# Uncleared area fraction with scattered thickness and rate

> **Statement.** A film has initial local thickness $H$ with mean $h$ and standard deviation $s_h$. Its local removal rate $K$ has mean $R$ and standard deviation $s_R$. If $H$ and $K$ are independent and normal over the area, the fraction of the area still covered after polishing time $t$ is
> $$U(t)=\Phi\!\left(\frac{h-Rt}{\sqrt{s_h^2+s_R^2t^2}}\right),\qquad \Phi(x)=\frac{1}{\sqrt{2\pi}}\int_{-\infty}^{x}e^{-u^2/2}\,du .$$
> Half the area is clear at $t_{50}=h/R$, and the relative width of the transition there is $\sqrt{(s_h/h)^2+(s_R/R)^2}$.

Throughout, $h,R,s_h,s_R>0$ and $t\ge 0$. "Spread" means one standard deviation.

## Comments on the premises

**1. At "fraction of the area".** Pick a point uniformly over the polished area. The probability that it lies in a region is that region's area divided by the total area. An area fraction is therefore a probability, and $H$ and $K$ are the thickness and rate found at the random point. Neighbouring points may have similar thicknesses, since the argument uses one point at a time and needs no independence between different points.

**2. At "independent".** The word relates the two maps to each other. The fraction of the area with $H\le y$ and $K\le k$ is the product of the fraction with $H\le y$ and the fraction with $K\le k$. Comment 10 shows what changes without this premise.

**3. At "still covered".** The rate at each point is taken as constant in time until the point clears, and unaffected by clearing elsewhere. The thickness removed by time $t$ is then $Kt$, so a point is uncleared exactly when
$$H-Kt>0 .$$
Hence $U(t)=P(H-Kt>0)$. No division by $K$ has been made, which matters in comments 5 and 8.

## Comments on the formula

**4. At the square root.** Write
$$H=h+s_hX,\qquad K=R+s_RY,$$
with $X$ and $Y$ independent standard normal variables. Then
$$H-Kt=(h-Rt)+s_hX-s_Rt\,Y .$$
Define $D(t)=\sqrt{s_h^2+s_R^2t^2}$, which is positive, and an angle $\theta$ by $\cos\theta=s_h/D$ and $\sin\theta=s_Rt/D$. This is allowed because the two squares add to 1. It follows that
$$H-Kt=(h-Rt)+D\,V,\qquad V=X\cos\theta-Y\sin\theta .$$

The joint density of $X$ and $Y$ is $e^{-(x^2+y^2)/2}/(2\pi)$. It depends on the distance from the origin alone, so it keeps its form when the axes are rotated. $V$ is a coordinate along a rotated axis, hence $V$ is itself standard normal. With
$$z(t)=\frac{h-Rt}{D(t)},$$
the uncleared condition reads $V>-z(t)$. The symmetry of the normal density gives
$$U(t)=P(V>-z)=1-\Phi(-z)=\Phi(z),$$
which is the stated formula. The thickness spread enters as a fixed length, while the rate spread enters as a length $s_Rt$ that grows with polishing time.

**5. At "normal".** A normal variable can be negative, whereas a thickness or a removal rate cannot. To bound the effect, replace $H$ by $\max(H,0)$ and $K$ by $\max(K,0)$. Nothing changes at points where both variables were non-negative. The uncleared fractions before and after the replacement therefore differ, at every $t$, by at most
$$P(H<0)+P(K<0)=\Phi(-h/s_h)+\Phi(-R/s_R).$$

The second term is also visible in the formula itself. As $t\to\infty$, $z(t)\to-R/s_R$, so $U$ tends to $\Phi(-R/s_R)$ and not to zero. The remainder consists of the points to which the normal law assigns a negative rate.

**6. At "after polishing time $t$".** A covered fraction must not grow during polishing. Differentiating the quotient gives
$$z'(t)=\frac{-R\,(s_h^2+s_R^2t^2)-(h-Rt)\,s_R^2t}{D^3}=-\frac{R\,s_h^2+h\,s_R^2\,t}{D^3}<0 ,$$
because the two terms in $R\,s_R^2t^2$ cancel. Since $\Phi$ is increasing, $U$ falls strictly with $t$. Each value of $U$ is thus reached at most once, and a clearing target defines a single time if it can be reached.

## Comments on the midpoint and the width

**7. At "half the area" and "relative width".** $\Phi(z)=1/2$ holds for $z=0$ and for no other $z$. Since $D>0$, this means $h-Rt=0$, so $t_{50}=h/R$ whatever the two spreads are.

The width needs a convention. Take the time $\sigma_t$ in which the tangent to $z(t)$ at $t_{50}$ changes by one unit. The numerator of $z$ vanishes at $t_{50}$, so the derivative of $D$ drops out of the quotient rule:
$$z'(t_{50})=-\frac{R}{D(t_{50})},\qquad \sigma_t=\frac{D(t_{50})}{R}.$$
Dividing by $t_{50}=h/R$ gives
$$\frac{\sigma_t}{t_{50}}=\frac{\sqrt{s_h^2+s_R^2h^2/R^2}}{h}=\sqrt{a^2+b^2}\equiv w,\qquad a=\frac{s_h}{h},\quad b=\frac{s_R}{R}.$$
With this convention the quadrature sum is an identity and requires no small spreads. In terms of the covered fraction,
$$U'(t_{50})=-\frac{1}{\sqrt{2\pi}\,\sigma_t},$$
so the tangent to $U$ at the midpoint falls from 1 to 0 in a time $\sqrt{2\pi}\,\sigma_t$.

**8. At the temptation to call $\sigma_t$ the standard deviation of the clearing time.** The ratio $T=H/K$ has no standard deviation under the stated premises. By independence,
$$E|T|=E|H|\;E\frac{1}{|K|} .$$
The density of $K$ is positive and continuous at $K=0$, so the last factor contains a positive multiple of $\int dk/|k|$ across zero, which diverges. Even the mean of $|T|$ is infinite.

What does have a standard deviation is the linearised clearing time
$$T_1=\frac hR+\frac{H-h}{R}-\frac{h\,(K-R)}{R^2}.$$
Its variance is $s_h^2/R^2+h^2s_R^2/R^4=\sigma_t^2$. Linear error propagation thus returns the midpoint width, although the variance of $T$ itself does not exist.

**9. At the use of $w$ away from the midpoint.** Put $\tau=t/t_{50}$. The argument of $\Phi$ becomes
$$z=\frac{1-\tau}{\sqrt{a^2+b^2\tau^2}} .$$
Let $q>0$ and seek the early time with $z=q$ and the late time with $z=-q$. Squaring either condition leads to the same quadratic:
$$p(\tau)=(1-q^2b^2)\,\tau^2-2\tau+(1-q^2a^2)=0 .$$
Suppose $qa<1$ and $qb<1$. Then $p$ opens upward, $p(0)>0$ and $p(1)=-q^2(a^2+b^2)<0$. One root therefore lies between 0 and 1, and the other lies above 1. The sign of $1-\tau$ assigns the smaller root to $z=q$ and the larger to $z=-q$:
$$\tau_\mp=\frac{1\mp q\sqrt{a^2+b^2-q^2a^2b^2}}{1-q^2b^2}.$$
The condition $qb<1$ agrees with comment 5, because $z$ stays above $-1/b$ at all finite times.

For small spreads, with $q$ fixed, expansion to second order in $a$ and $b$ gives
$$\tau_\mp= 1\mp q\,w+q^2b^2+\dots$$
The first-order term is the quadrature width. The second-order term contains the rate spread alone and moves both times later.

The direction of the shift can be proved without expansion. Freeze the denominator of $z$ at its midpoint value $w$; the late time would then be $1+qw$. At that time the true denominator is larger than $w$, so $z>-q$ and more area is covered than the target $\Phi(-q)$. A late endpoint set from the frozen width therefore stops too early whenever $s_R>0$.

**10. At "independent", once more.** Let $H$ and $K$ be jointly normal with correlation $\rho$, where $|\rho|<1$. Write $K=R+s_R\left(\rho X+\sqrt{1-\rho^2}\,Y\right)$ and keep $H=h+s_hX$. The coefficients of $X$ and $Y$ in $H-Kt$ are now $s_h-\rho s_Rt$ and $-s_Rt\sqrt{1-\rho^2}$. The rotation of comment 4 applies with
$$D^2=(s_h-\rho s_Rt)^2+(1-\rho^2)s_R^2t^2=s_h^2-2\rho\,s_hs_Rt+s_R^2t^2 .$$
The midpoint remains $h/R$, and the relative width becomes $\sqrt{a^2-2\rho ab+b^2}$. Positive correlation, with thicker places polishing faster, narrows the transition; negative correlation widens it. The plain quadrature sum belongs to $\rho=0$.

## Numerical illustration: polysilicon overburden

Consider a model polysilicon overburden of mean thickness $h=$ 150 nm with a relative rate spread $b=$ 3 percent. The relative thickness spread is assumed to be $a=$ 4 percent, and the mean removal rate is assumed to be $R=$ 3 nm/s. Thickness and rate are independent. The target is an uncleared fraction of 0.01 percent. The times below are results of this model.

**Midpoint and width.** Half the area is clear at
$$t_{50}=\frac hR=50\ \text{s}.$$
The relative width is $w=$ 5 percent, so $\sigma_t=w\,t_{50}=$ 2.50 s.

**Target.** Solving $\Phi(-q)=U_{\text{target}}$ gives $q=$ 3.719. Both $qa$ and $qb$ are below 1, so the root formula of comment 9 applies. The table compares it with the frozen width, for which $t=t_{50}(1\mp qw)$.

| Uncleared fraction | Time from root formula (s) | Time from frozen width (s) |
|---|---|---|
| $\Phi(1)$ = 84.1 percent | 47.54 | 47.50 |
| one half | 50.00 | 50.00 |
| $\Phi(-1)$ = 15.9 percent | 52.55 | 52.50 |
| target, 0.01 percent | 60.01 | 59.30 |

**Cost of the frozen width.** Stopping at the frozen-width time for the target leaves an uncleared fraction of 0.0257 percent, which is 2.57 times the target. The additional polishing needed is 0.710 s.

The full $U(t)$ lies above its frozen-width approximation $\Phi((1-\tau)/w)$ at all times after the midpoint, plotted here for $a=$ 4 percent, $b=$ 3 percent and $t_{50}=$ 50 s. The two curves start together at one half and separate as polishing continues, so the frozen-width curve reaches the target line first.

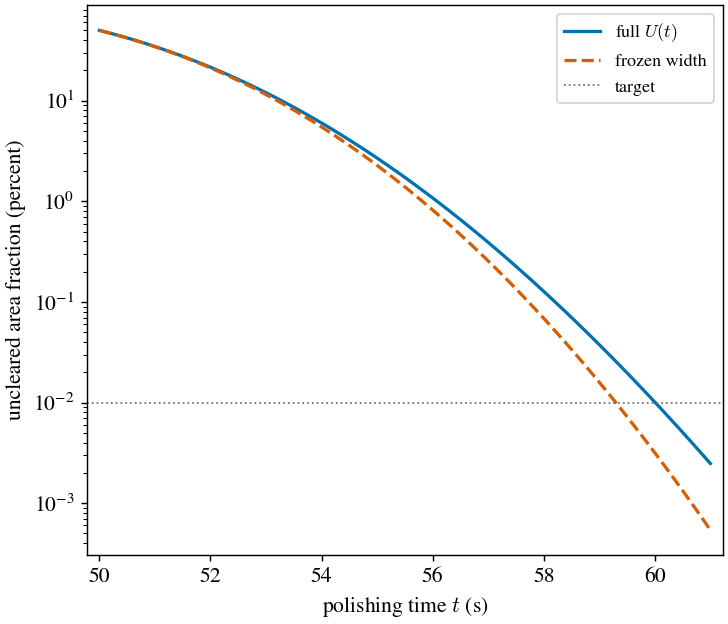

**Which spread matters.** The rate contributes the share $b^2\tau^2/(a^2+b^2\tau^2)$ of the variance $D^2$. At the midpoint this is 36 percent. At the target time it has risen to 44.8 percent, because the thickness part stays fixed while the rate part grows as $t^2$.

**Negative values.** The bound of comment 5 is 3.1 × 10⁻¹³⁸ for these spreads. It lies far below the target fraction, so the negative tails of the two normal laws do not affect the printed times.

The overburden is half clear at 50 s and reaches the uncleared target at 60.01 s.